# Saddle or bowl: wafer shape under patterned tungsten lines

A wafer coated with parallel lines can be pulled harder along the lines than across them. The problems below turn the two film forces into two curvatures, find when these have opposite signs, and apply the result to tungsten word lines.

**Conventions and premises.** The wafer is a flat, isotropic, linearly elastic disc of thickness $h$, Young's modulus $E$ and Poisson's ratio $\nu$, with $0<\nu\le 1/2$ and free edges. The axis $z$ points up from its mid-plane, and the film lies on top. The principal film forces per width are $F_x$ and $F_y$, positive in tension. They act at $z=h/2$, so the film thickness is left out beside $h$, as is the film's own bending stiffness. The deflection $w$ is positive upward, and the curvatures are $k_x=\partial^2w/\partial x^2$ and $k_y=\partial^2w/\partial y^2$. A positive curvature thus raises the edge above the centre. Small-deflection plate theory is used throughout, and gravity is left out.

## Problem 1: The moment balance

Relate the film forces to the curvatures of the wafer.

**Solution.** In a thin plate the strains vary linearly through the thickness:

$$\varepsilon_x=e_x-zk_x,\qquad \varepsilon_y=e_y-zk_y,$$

where $e_x$ and $e_y$ are the mid-plane strains. With zero stress along $z$, Hooke's law gives

$$\sigma_x=\frac{E}{1-\nu^2}\left(\varepsilon_x+\nu\varepsilon_y\right).$$

The moment of this stress about the mid-plane is

$$\int_{-h/2}^{h/2}z\,\sigma_x\,dz=-D\,(k_x+\nu k_y),\qquad D=\frac{Eh^3}{12(1-\nu^2)}.$$

The mid-plane strains drop out because $\int z\,dz=0$ over the symmetric thickness.

The edges are free, so the total moment of wafer and film is zero on each section. The film contributes $F_xh/2$. Hence

$$D(k_x+\nu k_y)=\frac{F_xh}{2},\qquad D(k_y+\nu k_x)=\frac{F_yh}{2},$$

where the second equation follows by exchanging $x$ and $y$. There is no film shear force in the principal axes, so the twist $\partial^2w/\partial x\partial y$ is zero.

## Problem 2: The anisotropic Stoney relation

Solve for the two curvatures, and check the case of equal forces.

**Solution.** Subtract $\nu$ times the second equation from the first:

$$D(1-\nu^2)k_x=\frac h2(F_x-\nu F_y).$$

Since $D(1-\nu^2)=Eh^3/12$,

$$\boxed{k_x=\frac{6(F_x-\nu F_y)}{Eh^2},\qquad k_y=\frac{6(F_y-\nu F_x)}{Eh^2}}$$

For $F_x=F_y=F$ both curvatures become $6(1-\nu)F/(Eh^2)$, which is Stoney's relation for an equibiaxial film.

The difference of the curvatures will be needed later:

$$k_x-k_y=\frac{6(1+\nu)(F_x-F_y)}{Eh^2}.$$

## Problem 3: The saddle criterion

Let $F_x>0$ and $F_x\ge|F_y|$. When is the wafer a saddle?

**Solution.** A saddle has $k_xk_y<0$. The first curvature is positive, because

$$\nu F_y\le\nu|F_y|\le\nu F_x<F_x.$$

The sign of $k_y$ therefore decides the shape:

| Condition | $k_y$ | Shape |
|---|---|---|
| $F_y>\nu F_x$ | positive | bowl |
| $F_y=\nu F_x$ | zero | cylinder |
| $F_y<\nu F_x$ | negative | saddle |

The transverse force need not be compressive for a saddle. Any tensile $F_y$ below $\nu F_x$ gives one too: the bending along $x$ drives an opposite curvature along $y$ through Poisson's ratio, and the weak transverse tension does not cancel it.

## Problem 4: What a blanket back-side film can correct

Keep $F_x>0$ and $F_x\ge|F_y|$. Find the height range $H$, the highest minus the lowest point, on a wafer of radius $R$. Then add a back-side film with the same force per width $B$ in all directions. How far can it reduce $H$?

**Solution.** With the centre at zero height and a level tangent plane there,

$$w=\tfrac12(k_xx^2+k_yy^2).$$

On a bowl the lowest point is the centre and the highest lies on the edge at $y=0$, since $k_x\ge k_y$. On a saddle the lowest points lie on the edge at $x=0$. Thus

$$H_{\text{bowl}}=\frac{k_xR^2}{2},\qquad H_{\text{saddle}}=\frac{(k_x-k_y)R^2}{2}.$$

The back-side film has the lever arm $-h/2$. In the moment balance it replaces $F_x$ by $F_x-B$ and $F_y$ by $F_y-B$. Both curvatures shift by the same amount, and $k_x-k_y$ stays as it was.

The two edge points at $y=0$ and $x=0$ differ in height by $(k_x-k_y)R^2/2$, whatever $B$ is. The height range cannot be less than this:

$$H\ge H_{\min}=\frac{(k_x-k_y)R^2}{2}.$$

A saddle already sits at this floor, so no blanket film reduces its height range. A bowl lies above the floor and reaches it when the film brings $k_y$ to zero:

$$F_y-B-\nu(F_x-B)=0\quad\Rightarrow\quad B=\frac{F_y-\nu F_x}{1-\nu}.$$

The saddle criterion thus also separates wafers that a blanket film can improve from those that it cannot.

## Problem 5: Film forces of metal lines

Long metal lines run along $x$. Their elastic strain along $x$ is the tensile mismatch strain $\varepsilon_m$, fixed by the bond to the wafer, whose own strain is left out here. The metal is cubic, with its cube axes along $x$, $y$ and $z$, and its mean stress along $z$ is zero. Across the lines the mean stress is a fraction $\rho$ of the stress $\sigma_0$ in an unpatterned film, with $0\le\rho\le1$. For which $\rho$ is the wafer a saddle?

**Solution.** First find the metal's constants. Under a single stress $\sigma_x$, the condition $\sigma_y=0$ with $\varepsilon_y=\varepsilon_z$ reads

$$0=C_{12}\varepsilon_x+(C_{11}+C_{12})\varepsilon_y.$$

This gives the metal's Poisson's ratio, and insertion into $\sigma_x=C_{11}\varepsilon_x+2C_{12}\varepsilon_y$ gives its Young's modulus:

$$\nu_f=\frac{C_{12}}{C_{11}+C_{12}},\qquad E_f=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

By superposition, $E_f\varepsilon_x=\sigma_x-\nu_f\sigma_y$. In the unpatterned film both in-plane strains equal $\varepsilon_m$ and both stresses equal $\sigma_0$, so

$$\sigma_0=\frac{E_f\varepsilon_m}{1-\nu_f}.$$

In the lines $\sigma_y=\rho\sigma_0$, while $\varepsilon_x=\varepsilon_m$ still holds. Therefore

$$\sigma_x=E_f\varepsilon_m+\nu_f\rho\sigma_0=\sigma_0(1-\nu_f+\nu_f\rho).$$

Let the stack hold $n$ metal layers of thickness $t$, each covering an area fraction $f$, and let the dielectric carry no mean force. The moment balance is linear, so its average over many line pitches contains the area-averaged forces

$$F_x=fnt\,\sigma_x,\qquad F_y=fnt\,\sigma_y.$$

For $0<\nu_f<1$ these forces meet the conditions of Problem 3, since $\sigma_x>0$, $\sigma_y\ge0$ and $\sigma_x-\sigma_y=\sigma_0(1-\nu_f)(1-\rho)\ge0$. The criterion $F_y<\nu F_x$ becomes $\rho<\nu(1-\nu_f+\nu_f\rho)$, or

$$\rho<\rho_c=\frac{\nu(1-\nu_f)}{1-\nu\nu_f}.$$

The threshold $\rho_c$ is smaller than $\nu$, because $1-\nu_f<1-\nu\nu_f$. Transverse relaxation also lowers the stress along the line, so more of it is needed to reach the saddle.

## Problem 6: Tungsten word lines on a 300 mm wafer

A 3D NAND stack has 32 tungsten layers, each 25 nm thick with an area fraction of 0.7. The wafer has a diameter of 300 mm and a thickness of 775 µm. The model takes an assumed isotropic wafer with $E=$ 160 GPa and $\nu=$ 0.25, and an assumed mismatch strain of 0.1 %. Compare two assumed transverse stress fractions: $\rho=$ 0.1 (case A) and $\rho=$ 0.5 (case B). Find the shapes, and the effect of a blanket back-side film.

**Solution.** For tungsten at room temperature, the compiled values $C_{11}=$ 522.39 GPa and $C_{12}=$ 204.37 GPa (Blaschke) give $E_f=$ 407 GPa and $\nu_f=$ 0.281. The unpatterned film stress in the model is $\sigma_0=$ 567 MPa, and the threshold is $\rho_c=$ 0.193.

Case A lies below the threshold and case B above it. The formulas of Problems 2, 4 and 5 give:

| Quantity | Case A | Case B |
|---|---|---|
| $F_x$ (N/m) | 237 | 273 |
| $F_y$ (N/m) | 31.7 | 159 |
| $\nu F_x$ (N/m) | 59.3 | 68.2 |
| $k_x$ (1/m) | 0.0143 | 0.0146 |
| $k_y$ (1/m) | −0.00172 | 0.00565 |
| Shape | saddle | bowl |
| $H$ (µm) | 180 | 164 |
| $H_{\min}$ (µm) | 180 | 100 |

Both height ranges are below a quarter of the wafer thickness.

In case A the transverse force is tensile, yet the wafer is a saddle because $F_y<\nu F_x$. Its height range of 180 µm is the floor for blanket correction. In case B a tensile back-side film with $B=$ 121 N/m turns the bowl into a cylinder and lowers the height range from 164 µm to 100 µm.

How much of the height range can a blanket back-side film remove at other transverse stress fractions? The plot shows $k_xR^2/2$ and the floor $H_{\min}$ against $\rho$, without a back-side film and with the wafer, the stack and the mismatch strain of 0.1 % held fixed; the height range $H$ is the higher of the two curves. Below $\rho_c=$ 0.193 it is the floor itself and nothing can be removed, while above $\rho_c$ the removable part is the gap between the curves, which widens as $\rho$ grows.

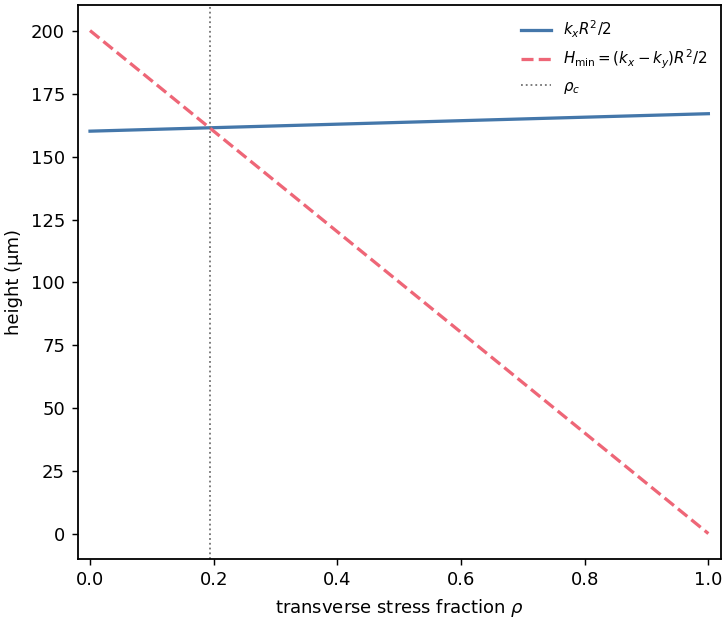

To go below the floor, a correction must change $F_x-F_y$. A back-side film with principal forces $B_x$ and $B_y$ replaces this difference by $(F_x-B_x)-(F_y-B_y)$. With $B_x=F_x$ and $B_y=F_y$ both curvatures vanish: the back side must then carry the same directional forces as the word lines.